BARIŠIĆ–LABBÉ–FRIEDEL COUPLING AND THE BAND ENERGY: SOLUTION KEY

PROBLEM

Electrons hop between neighbouring atoms of a square or simple cubic lattice, and the hopping falls off exponentially with distance.
(a) Find the electron–phonon matrix element I_α(k,k').
(b) Prove that N(0)⟨I²⟩ = q0² E_c.
(c) Evaluate both sides for a square lattice at several fillings.

PREMISES AND CONVENTIONS

P1. The lattice has L atoms, lattice constant a and dimension d = 2 (square) or d = 3 (simple cubic), with periodic boundary conditions and L → ∞. The index α runs over the d lattice axes, and a_α is the lattice vector of length a along axis α.

P2. Each atom carries one s orbital, which moves with the atom. The orbitals are orthonormal. Their site energy is the zero of energy and does not depend on the displacements.

P3. The hopping element between nearest neighbours at distance r is −t(r), with t(r) = t exp[−q0(r − a)], t > 0 and q0 > 0. All other hopping elements are zero.

P4. The displacements u(R) are kept to first order.

P5. The temperature is zero. The chemical potential μ lies inside the band, and the velocity is nonzero everywhere on the Fermi surface.

P6. N(0) is the density of states at μ per atom and per spin: N(0) = (1/L) Σ_k δ(ε_k − μ).

P7. The average of a function g over the Fermi surface is ⟨g⟩ = (1/L) Σ_k g(k) δ(ε_k − μ) / N(0). The quantity ⟨I²⟩ is the average of Σ_α |I_α(k,k')|² over k and k' independently.

P8. E_c is the band energy gain per atom, counting both spins, relative to the same electrons at the site energy: E_c = −(2/L) Σ_k f_k ε_k, where f_k = 1 for ε_k < μ and f_k = 0 for ε_k > μ.

PART (a): THE MATRIX ELEMENT

Step 1. Band and velocity.
For atoms at rest the Hamiltonian is

H0 = −t Σ_{R,α,σ} (c†_{R+a_α,σ} c_{R,σ} + h.c.).

Inserting c_{R,σ} = L^(−1/2) Σ_k exp(ik·R) c_{k,σ} makes it diagonal, with

ε_k = −2t Σ_α cos(k_α a).

The velocity is v_α = (1/ħ) ∂ε_k/∂k_α, so

ħ v_α(k)/a = 2t sin(k_α a).   (1)

Step 2. Change of a bond.
Take the bond from R to R + a_α and let s = u(R + a_α) − u(R). Its length is

r = √[(a + s_α)² + s_⊥²] = a + s_α + (second order),

where s_⊥ is the part of s perpendicular to the bond. Perpendicular motion, including motion out of the plane for d = 2, therefore drops out at first order. Since dt/dr = −q0 t at r = a, the hopping becomes t(r) = t − q0 t s_α. The Hamiltonian contains −t(r), so its first-order change is

H1 = +q0 t Σ_{R,α,σ} [u_α(R + a_α) − u_α(R)] (c†_{R+a_α,σ} c_{R,σ} + h.c.).

Step 3. Transformation to k space.
Write u_α(R) = Σ_q u_α(q) exp(iq·R). The sum over R gives L when q = k' − k up to a reciprocal lattice vector, and zero otherwise. This L cancels the factor 1/L from the two electron operators. Hence

H1 = Σ_{k,k',σ,α} I_α(k,k') u_α(k' − k) c†_{k',σ} c_{k,σ},

I_α(k,k') = q0 t {exp[i(k'_α − k_α)a] − 1} {exp(−ik'_α a) + exp(ik_α a)}.

Multiplying out the two braces gives four terms:

exp(−ik_α a) + exp(ik'_α a) − exp(−ik'_α a) − exp(ik_α a) = 2i [sin(k'_α a) − sin(k_α a)].

With equation (1) this becomes

I_α(k,k') = i (ħ q0/a) [v_α(k') − v_α(k)].   (2)

PART (b): THE COHESIVE-ENERGY RELATION

Step 4. Average over the Fermi surface.
From equation (2),

⟨I²⟩ = (ħ q0/a)² Σ_α ⟨v_α(k')² + v_α(k)² − 2 v_α(k') v_α(k)⟩.

The two averages are independent, so the last term contains the product ⟨v_α⟩⟨v_α⟩. Because ε_{−k} = ε_k, the velocity is odd in k and ⟨v_α⟩ = 0. The two squared terms have equal averages, so

⟨I²⟩ = 2 (ħ q0/a)² Σ_α ⟨v_α²⟩.   (3)

Step 5. Integration by parts.
The occupation f_k is a step function of μ − ε_k. Its derivative is

∂f_k/∂k_α = −ħ v_α δ(ε_k − μ).

For L → ∞ the sum over k is an integral over the Brillouin zone, and therefore

N(0) ⟨v_α²⟩ = (1/L) Σ_k v_α² δ(ε_k − μ) = −(1/(ħL)) Σ_k v_α ∂f_k/∂k_α.

Now integrate by parts. The boundary terms cancel because f_k and v_α are periodic in the zone:

N(0) ⟨v_α²⟩ = (1/(ħL)) Σ_k f_k ∂v_α/∂k_α = (1/(ħ²L)) Σ_k f_k ∂²ε_k/∂k_α².

Step 6. Return to the band energy.
For this band ∂²ε_k/∂k_α² = 2t a² cos(k_α a). Summing over the axes gives

Σ_α ∂²ε_k/∂k_α² = −a² ε_k.

With P8 it follows that

N(0) Σ_α ⟨v_α²⟩ = −(a²/(ħ²L)) Σ_k f_k ε_k = a² E_c/(2ħ²).

The factor 1/2 appears because N(0) counts one spin and E_c counts two. Insertion into equation (3) gives

N(0)⟨I²⟩ = 2 (ħ² q0²/a²) · a² E_c/(2ħ²) = q0² E_c.   (4)

This is the required relation, under premises P1 to P8.

PART (c): SQUARE LATTICE VERSUS FILLING

Step 7. Geometry of the occupied region.
Let x = |k_x|a, y = |k_y|a and w = −μ/(2t), and take μ < 0, so that 0 < w < 2. The occupied states satisfy cos x + cos y > w. For functions even in k_x and k_y, (1/L) Σ_k becomes (1/π²) ∫∫ dx dy over 0 < x, y < π.

The region is symmetric about the line x = y, so it suffices to double the half with y > x. The Fermi line meets the diagonal at x = D, and in this half it is the curve y = Y(x):

D = arccos(w/2),   Y(x) = arccos(w − cos x),   0 < x < D.

The number of electrons per atom, with both spins, is

n = (4/π²) ∫₀ᴰ (Y − x) dx.

The band energy gain follows by integrating 2t(cos x + cos y) over y from x to Y:

E_c = (8t/π²) C,   C = ∫₀ᴰ [(Y − x) cos x + sin Y − sin x] dx.

Step 8. Integrals along the Fermi line.
At fixed x, integrating the delta function over y gives 1/(2t sin Y). Define

A = ∫₀ᴰ dx/sin Y,   B = ∫₀ᴰ [(sin²x + sin²Y)/sin Y] dx.

Then N(0) = A/(π² t). Equations (1) and (3) give

⟨I²⟩ = 8 q0² t² B/A,   N(0)⟨I²⟩ = (8 q0² t/π²) B.

Relation (4) therefore requires B = C, which can be checked directly. Differentiating cos Y = w − cos x gives dY/dx = −sin x/sin Y. Since Y − x vanishes at x = D and sin x vanishes at x = 0, integration by parts yields

∫₀ᴰ (Y − x) cos x dx = ∫₀ᴰ (sin²x/sin Y + sin x) dx.

Adding the integral of sin Y − sin x gives C = B.

Step 9. Approach to half filling.
As μ → 0 from below, w → 0, D → π/2 and Y → π − x. Then n → 1, and

C → ∫ (π − 2x) cos x dx from 0 to π/2 = 2,

so E_c → 16t/π². The integrand of A tends to 1/sin x, whose integral diverges at x = 0. By Fatou's lemma N(0) grows without bound. The product N(0)⟨I²⟩ stays finite, so ⟨I²⟩ tends to zero.

Step 10. Dependence on filling.
Raising μ by dμ adds dn = 2N(μ) dμ electrons, each with energy μ, where N(μ) is the density of states of P6 at that μ. Thus dE_c = −μ dn, or

dE_c/dn = −μ.

For μ < 0 the gain, and with it N(0)⟨I²⟩, increases with filling up to n = 1.

The shift k → k + (π/a, π/a) reverses the sign of ε_k, and the sum of ε_k over the whole zone is zero. Hence E_c(−μ) = E_c(μ) and n(−μ) = 2 − n(μ). The values at n and 2 − n are equal, so the maximum lies at half filling.

Step 11. Numerical illustration.
Consider a model metal layer, one atom thick, with a square lattice. The hopping t = 0.5 eV and the decay constant q0 = 1.2 Å⁻¹ are assumed parameters. In the table N(0) is in eV⁻¹ per atom and spin, ⟨I²⟩ is in eV²/Å², and the last two columns are in eV/Å². The column N(0)⟨I²⟩ comes from the Fermi-line integral B, and the column q0²E_c from the occupied-area integral C.

μ/t | n | N(0) | ⟨I²⟩ | N(0)⟨I²⟩ | q0²E_c
−3 | 0.170 | 0.183 | 2.34 | 0.428 | 0.428
−2 | 0.370 | 0.219 | 3.59 | 0.784 | 0.784
−1 | 0.617 | 0.284 | 3.69 | 1.05 | 1.05
→ 0 | 1 | → ∞ | → 0 | 1.17 | 1.17

In the last row the product is the limit from Step 9, N(0)⟨I²⟩ → 16 q0² t/π². At half filling the band energy gain is E_c = 0.811 eV per atom. Between the first row and half filling, N(0)⟨I²⟩ grows by a factor of 2.73, which by equation (4) is the factor by which E_c grows.

The product N(0)⟨I²⟩ levels off towards half filling, while N(0) climbs ever more steeply and ⟨I²⟩ falls. The figure shows these three quantities against μ/t for t = 0.5 eV and q0 = 1.2 Å⁻¹, each divided by its value at μ = −3t.

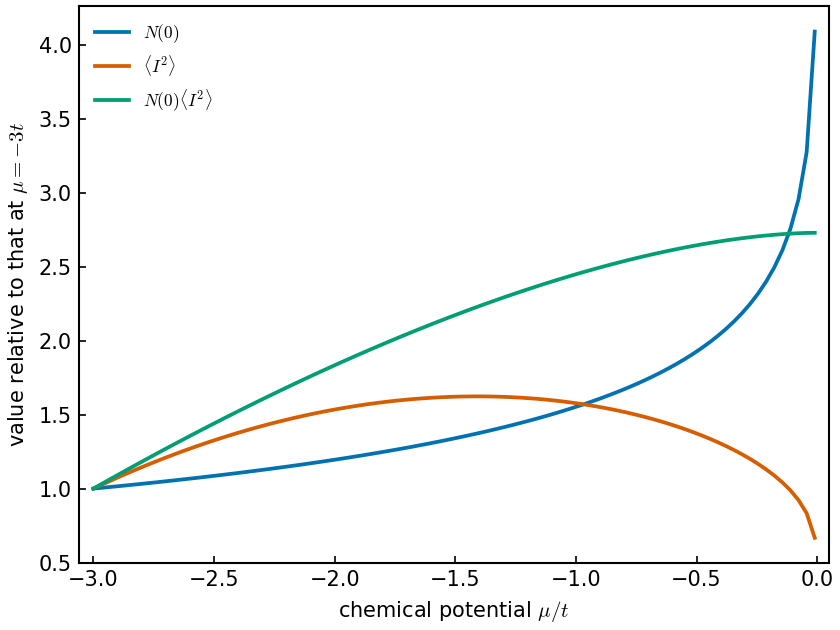

